Critical miscut for step-flow oxidation

Problem

A silicon crystal oxidises layer by layer at its interface with SiO₂. The interface is tilted by a miscut angle θ from a low-index plane, so that it consists of terraces separated by steps of height h. The steps move at speed v, and oxide islands nucleate on the terraces at a rate J per unit area. Find the oxidation rate as a function of θ, and the critical miscut θ_c above which step flow replaces island nucleation. Evaluate θ_c for a model of radical oxidation in which J is greatly raised.

Solution

1. Premises and conventions

The coordinates r = (x, y) lie in the plane of the terraces and are fixed in the silicon crystal. The integer n(r, t) counts the silicon layers that have been oxidised at position r and time t. The depth of the interface, measured into the silicon along the terrace normal, is z = hn. The oxidation rate R is the mean of ∂z/∂t, that is, the thickness of silicon consumed per unit time. The word "edge" covers both the steps due to the miscut and the rims of islands.

P1. The interface is sharp. It consists of flat terraces and of edges of height h.

P2. Every edge moves along its own normal in the terrace plane, in the direction that enlarges the oxidised area. Its speed v is independent of its orientation, its curvature and its distance from other edges. Where two oxidised regions of the same layer meet, they merge.

P3. Islands nucleate independently and at random on whichever terrace is exposed. The nucleation events form a Poisson process in (x, y, t), with J events per unit area and unit time. A new island is one layer deep and starts with zero radius.

P4. The supply of oxidant to the interface is steady and uniform, so that v and J are constant in space and time.

P5. At long times the interface reaches a steady state. With the x axis along the direction in which the miscut steps travel, the depth on scales of many terraces and many layers is

z = Rt − x tan θ + constant, (1)

with deviations that grow more slowly than t. The rate R is fixed by h, v, J and θ, whatever the starting state.

The angle θ is taken as non-negative. The minus sign in (1) expresses that the crystal is oxidised more deeply behind a step than in front of it.

2. Step flow without nucleation

Set J = 0 and take a regular staircase of straight steps. The depth changes by h over one terrace width L, so

L = h/tan θ. (2)

For J > 0, equation (2) defines L as the mean spacing of the steps that the miscut requires.

A fixed point is passed by one step in each interval L/v, and each passage oxidises one layer. The rate of pure step flow is therefore

Rₛ = hv/L = v tan θ. (3)

This rate vanishes at θ = 0. An interface without miscut needs nucleation in order to advance.

3. The scales set by nucleation

Define a length ℓ and a time τ by two conditions. An edge travels the distance ℓ in the time τ, so ℓ = vτ. An area ℓ² receives on average one nucleus in the time τ, so Jℓ²τ = 1. Inserting τ = ℓ/v in the second condition gives Jℓ³/v = 1, and hence

ℓ = (v/J)^(1/3), τ = (Jv²)^(−1/3). (4)

Measure lateral distances in units of ℓ and times in units of τ. The rules P2 and P3 then describe edges of unit speed and nucleation of unit rate. The height h does not enter the rules for n; it converts n into z. The one remaining parameter is the scaled terrace width L/ℓ, or equivalently its cube,

Λ = (L/ℓ)³ = JL³/v. (5)

Written as Λ = J·L²·(L/v), this is the mean number of nuclei that appear on a square of side L during the time a step needs to cross it.

At θ = 0 no parameter remains in the scaled rules. By P5 the number of layers oxidised per time τ is then a pure number c, the same for all h, v and J. The rate of the interface without miscut is

R₀ = ch/τ = ch(Jv²)^(1/3). (6)

Sections 4 to 6 show that c is neither zero nor infinite, and confine it between two numbers.

4. The depth as a count of nucleation events

Call A = (r_A, t_A) a point of space and time. Write A → B if an edge that leaves A can reach the position of B by the time of B:

|r_B − r_A| ≤ v(t_B − t_A). (7)

By the triangle inequality, A → B and B → C imply A → C. The points A with A → B fill a cone with its apex at B, called the backward cone of B. At a time s before B its cross-section is a disc of area πv²s².

By P2, in a time s the oxidised region of each layer spreads to all points within a distance vs of it. Each layer spreads by the same distance, so a deeper layer does not overtake the one above it. It follows that n(B) ≥ n(A) whenever A → B. By P3, a nucleation event raises n at its own position by one.

Now let Q be a point of the starting interface at t = 0, and let E₁, …, Eₖ be nucleation events with

Q → E₁ → E₂ → … → Eₖ → P.

Call this a chain of k events ending at P, with k = 0 allowed. Along the chain n does not decrease, and it rises by one at each event. Hence n(P) ≥ n(Q) + k for every chain.

There is also a chain for which equality holds. The deepest oxidised layer at P has spread there either from the starting interface or from a nucleus. In the second case that nucleus formed on a terrace one layer less deep, whose origin can be traced back in the same way. The tracing ends on the starting interface, with one event for each layer gained. Therefore

n(P) = maximum of [n(Q) + k] over all chains ending at P. (8)

For a flat start, with n = 0 at t = 0, the depth in layers equals the number of events in the longest chain ending at P.

5. Lower bound on c

Take the flat start. The part of the backward cone of P that lies within a time s of P has the volume

∫₀ˢ πv²u² du = πv²s³/3.

The mean number of events in it is J times this volume. By the Poisson law, the probability that it holds no event is

W(s) = exp(−πJv²s³/3) = exp[−(π/3)(s/τ)³]. (9)

By (8), W(t) is also the fraction of the first layer that is still unoxidised at time t.

Look back from P to the most recent event in its cone. The time back to that event exceeds s with probability W(s). For a point P long after the start, its mean is t₁ = ∫₀^∞ W(s) ds. Substitute w = (π/3)(s/τ)³, so that ds = (τ/3)(3/π)^(1/3) w^(−2/3) dw. With the gamma function Γ and the relation Γ(1/3)/3 = Γ(4/3),

t₁ = (τ/3)(3/π)^(1/3) ∫₀^∞ w^(−2/3) exp(−w) dw = Γ(4/3)(3/π)^(1/3) τ. (10)

From the event just found, look back again to the most recent event in its own cone, and continue in this way. Each search covers times earlier than all those searched before. Disjoint regions of a Poisson process are independent, so the successive intervals are independent and each has the mean t₁.

By the law of large numbers, the chain built in this way over a long time t has t/t₁ events to leading order. The longest chain has at least as many, so R₀ ≥ h/t₁. Comparison with (6) gives

c ≥ c₋ = (π/3)^(1/3)/Γ(4/3) ≈ 1.14. (11)

6. Upper bound on c

Let Nₖ(t) be the mean number of chains of k events that end at a given point at time t, with N₀ = 1. The last event of such a chain lies at some time s before the end point, within a disc of area πv²s². It is itself the end point of a chain of k − 1 events that has the time t − s available. Since the events are independent,

Nₖ(t) = πJv² ∫₀ᵗ s² Nₖ₋₁(t − s) ds. (12)

For a non-negative integer m, Euler's beta integral gives

∫₀ᵗ s²(t − s)ᵐ ds = 2·m!·t^(m+3)/(m + 3)!.

Apply it with m = 3(k − 1). Each use of (12) then supplies a factor 2πJv²t³ and replaces (3k − 3)! in the denominator by (3k)!. By induction,

Nₖ(t) = (2πJv²t³)ᵏ/(3k)! = [2π(t/τ)³]ᵏ/(3k)!. (13)

By (8), a depth of k layers or more requires at least one chain of k events. By Markov's inequality, the probability of this is at most Nₖ(t).

The exponential series gives eᵐ ≥ mᵐ/m!, and so m! ≥ (m/e)ᵐ. With m = 3k, equation (13) yields

Nₖ(t) ≤ [c₊t/(kτ)]^(3k), where c₊ = (e/3)(2π)^(1/3).

Choose any ε > 0 and take k ≥ (1 + ε)c₊t/τ. The right side is then at most (1 + ε)^(−3k), which tends to zero as t grows. The steady advance therefore cannot exceed c₊ layers per time τ. Together with (11),

c₋ ≤ c ≤ c₊, with c₋ ≈ 1.14 and c₊ ≈ 1.67. (14)

7. The rate at any miscut

Islands merge with the miscut steps, so the two contributions to the rate have to be found together. A symmetry of the rules does this. For a number β with 0 ≤ β < 1, introduce new coordinates by

t = γ(t′ − βx′/v), x = γ(x′ − βvt′), y = y′, γ = (1 − β²)^(−1/2). (15)

This is a Lorentz transformation with limiting speed v, used here as a change of variables. It has two properties that are needed.

First, it preserves the relation (7). For the coordinate differences between two points,

v²Δt² − Δx² = γ²[(vΔt′ − βΔx′)² − (Δx′ − βvΔt′)²].

The cross terms cancel, which leaves γ²(1 − β²)(v²Δt′² − Δx′²). Since γ²(1 − β²) = 1 and Δy = Δy′,

v²Δt² − Δx² − Δy² = v²Δt′² − Δx′² − Δy′². (16)

Moreover, if |Δx′| ≤ vΔt′, then Δt ≥ γ(1 − β)Δt′ ≥ 0, so the order in time within a cone is kept. The inverse transformation has the same form with −β in place of β. Thus A → B holds in one set of coordinates if and only if it holds in the other, and chains map to chains.

Second, its Jacobian is γ²(1 − β²) = 1. Volumes in (x, y, t) are unchanged, so a Poisson process of density J maps to a Poisson process of the same density.

Now take a history that starts flat at t = 0, carry the value of n with each point, and read t′ as the time and (x′, y′) as the position. The events fill the region t′ > βx′/v with density J, and n is again the number of events in the longest chain. Within this region islands therefore nucleate at the rate J and spread at the speed v. A fixed position that has entered the region stays in it. The transformed history is thus a history of the same model, and P5 applies to it at long times.

The original history has the large-scale depth z = R₀t. Inserting (15),

z = γR₀t′ − (γβR₀/v)x′.

This has the form (1), with

R = γR₀, tan θ = γβR₀/v. (17)

As β runs from 0 towards 1, the product γβ takes every non-negative value, so every miscut is obtained. To eliminate β, form

R² − v² tan²θ = γ²(1 − β²)R₀² = R₀².

The oxidation rate is therefore

R = √(R₀² + v² tan²θ) = √(R₀² + Rₛ²). (18)

The rates of pure nucleation and of pure step flow add in quadrature. Equation (18) returns (3) for J = 0 and (6) for θ = 0. From (3), (4) and (6), R₀/Rₛ = cL/ℓ, so the result can also be written

R = Rₛ √(1 + c²Λ^(2/3)).

8. A measure of step flow

Let ρ be the total length of edge per unit area. An element dl of edge oxidises the area v dl per unit time, to a depth h. New nuclei have zero area by P3 and add nothing at the moment they form. Hence

R = hvρ. (19)

Let ψ be the angle between the x axis and the direction in which an edge element moves. A line parallel to the x axis crosses that element if it lies in a band of width |cos ψ| dl. Going towards positive x, the depth falls by h at the crossing if cos ψ > 0 and rises by h if cos ψ < 0. The mean of ∂z/∂x is therefore −hρ⟨cos ψ⟩, where the brackets denote an average over edge length. Comparison with (1) gives tan θ = hρ⟨cos ψ⟩.

Define S = ⟨cos ψ⟩. With (2), (18) and (19),

S = 1/(ρL) = Rₛ/R = 1/√(1 + c²Λ^(2/3)). (20)

For straight steps that all move along x, S = 1. For a closed loop, such as the rim of an island, ∮cos ψ dl = 0, because the loop returns to its starting value of y. An interface that carries nothing but closed loops thus has S = 0.

The form S = 1/(ρL) shows that S is the fraction of the edge length that the miscut requires. The remaining fraction 1 − S vanishes for J = 0 and is produced by nucleation. Further, closed loops contribute nothing to ⟨cos ψ⟩, and cos ψ ≤ 1 on the other edges. The open steps that run across the interface therefore make up at least the fraction S of the edge length. By (19) they perform at least the fraction S of the oxidation.

The same quantity tells which parameter controls the rate. In (18), Rₛ² is proportional to tan²θ and R₀² to J^(2/3). Logarithmic differentiation at fixed h and v gives

∂ln R/∂ln(tan θ) = S², ∂ln R/∂ln J = (1 − S²)/3. (21)

As S approaches 1, the rate becomes proportional to tan θ and independent of J: this is step flow. As S approaches 0, it becomes proportional to J^(1/3) and independent of θ: this is oxidation by island nucleation.

9. The critical miscut

The rate (18) is a smooth function of θ, so the boundary between the regimes has to be fixed by a convention. Define it as the miscut at which Rₛ = R₀. There S² = 1/2, and each derivative in (21) is halfway between its two limits.

The condition reads v tan θ_c = ch(Jv²)^(1/3). Dividing by v, and using (2) for the corresponding terrace width,

tan θ_c = ch(J/v)^(1/3), L_c = (1/c)(v/J)^(1/3). (22)

Step flow replaces island nucleation for tan θ > tan θ_c, that is, for L < L_c. By (14), tan θ_c lies between 1.14 and 1.67 times h(J/v)^(1/3), and L_c lies between 0.598 and 0.879 times (v/J)^(1/3). Up to a factor of order one, the condition for step flow is thus

L < (v/J)^(1/3), or tan θ > h(J/v)^(1/3).

These results hold under P1 to P5. Three consequences follow.

(a) Since R₀/Rₛ = L/L_c, and √(1 + u) ≤ 1 + u/2 for u ≥ 0, equation (18) gives R/Rₛ − 1 ≤ (L/L_c)²/2. As the terraces narrow, the relative gain in rate due to nucleation therefore tends to zero at least as fast as L².

(b) If J is multiplied by a factor g and v by a factor f, then tan θ_c is multiplied by (g/f)^(1/3). The constant c cancels from this ratio. Raising J and v by the same factor raises R by that factor and leaves θ_c unchanged.

(c) At a fixed miscut, solving (22) for J shows that step flow persists as long as J is below

J_c = v[tan θ/(ch)]³. (23)

10. Numerical illustration: radical oxidation

Take a model interface with an assumed step height h = 0.3 nm and an assumed step speed v = 1 nm/s. In the reference state, without radicals, the assumed nucleation rate is J = 1.0 × 10⁸ cm⁻² s⁻¹. Radical oxidation is represented by raising J by an assumed factor g = 1000 at unchanged v, to 1.0 × 10¹¹ cm⁻² s⁻¹. All the values below belong to this model. Each range comes from the two bounds on c in (14).

The wafer has a given miscut of θ = 1°. By (2) and (3), its terrace width is L = 17.2 nm and its rate of pure step flow is Rₛ = 0.0175 nm/s.

Reference state:
Scales, from (4): ℓ = 100 nm and τ = 100 s.
Nucleation parameter, from (5): Λ = 0.00508.
Critical miscut, from (22): θ_c between 0.195° and 0.287°.
Rate, from (18): R between 0.0178 and 0.0182 nm/s.
Step-flow measure, from (20): S between 0.961 and 0.981.

Radical oxidation:
Scales, from (4): ℓ = 10 nm and τ = 10 s.
Nucleation parameter, from (5): Λ = 5.08.
Critical miscut, from (22): θ_c between 1.95° and 2.87°.
Rate, from (18): R between 0.0383 and 0.0531 nm/s.
Step-flow measure, from (20): S between 0.329 and 0.455.

In the reference state the miscut exceeds the upper bound on θ_c, so the wafer oxidises by step flow. By (23), it leaves that regime when J has been raised by a factor that lies between 42.1 and 134. The assumed factor g is larger than both values.

The plot below shows the rate (18) against the miscut for both states and both bounds on c, with h = 0.3 nm and v = 1 nm/s held fixed. Each of these curves is flat at R₀ for small θ and bends near θ_c to join the line of pure step flow, Rₛ = v tan θ. Raising J by the factor g = 1000 lifts the plateau and moves the bend from below the wafer's miscut of 1° to above it.

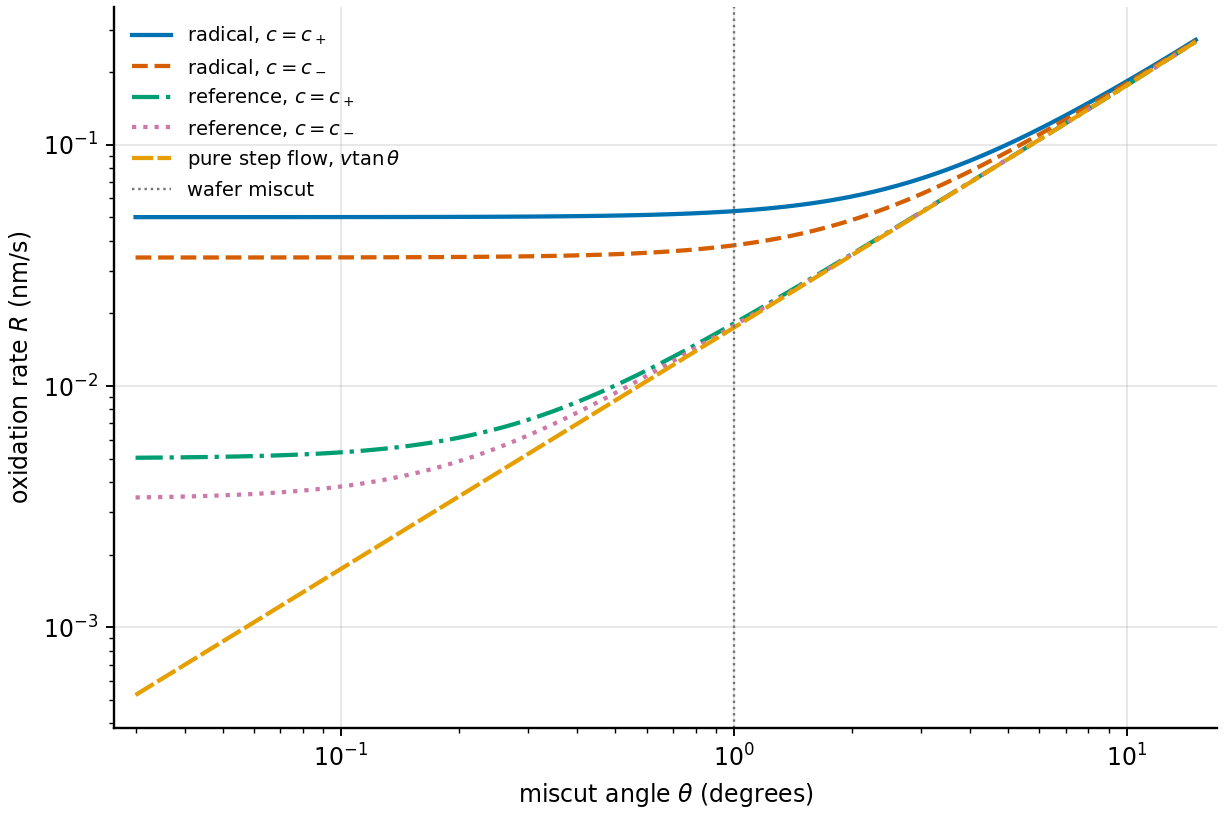

Under radical oxidation tan θ_c is higher by the factor g^(1/3) = 10, and the same miscut now falls below the lower bound on θ_c. The wafer oxidises by island nucleation, and more than half of its edge length is in excess of what the miscut requires. To restore step flow for every c allowed by (14), the miscut has to exceed 2.87°, which corresponds to terraces narrower than 5.98 nm.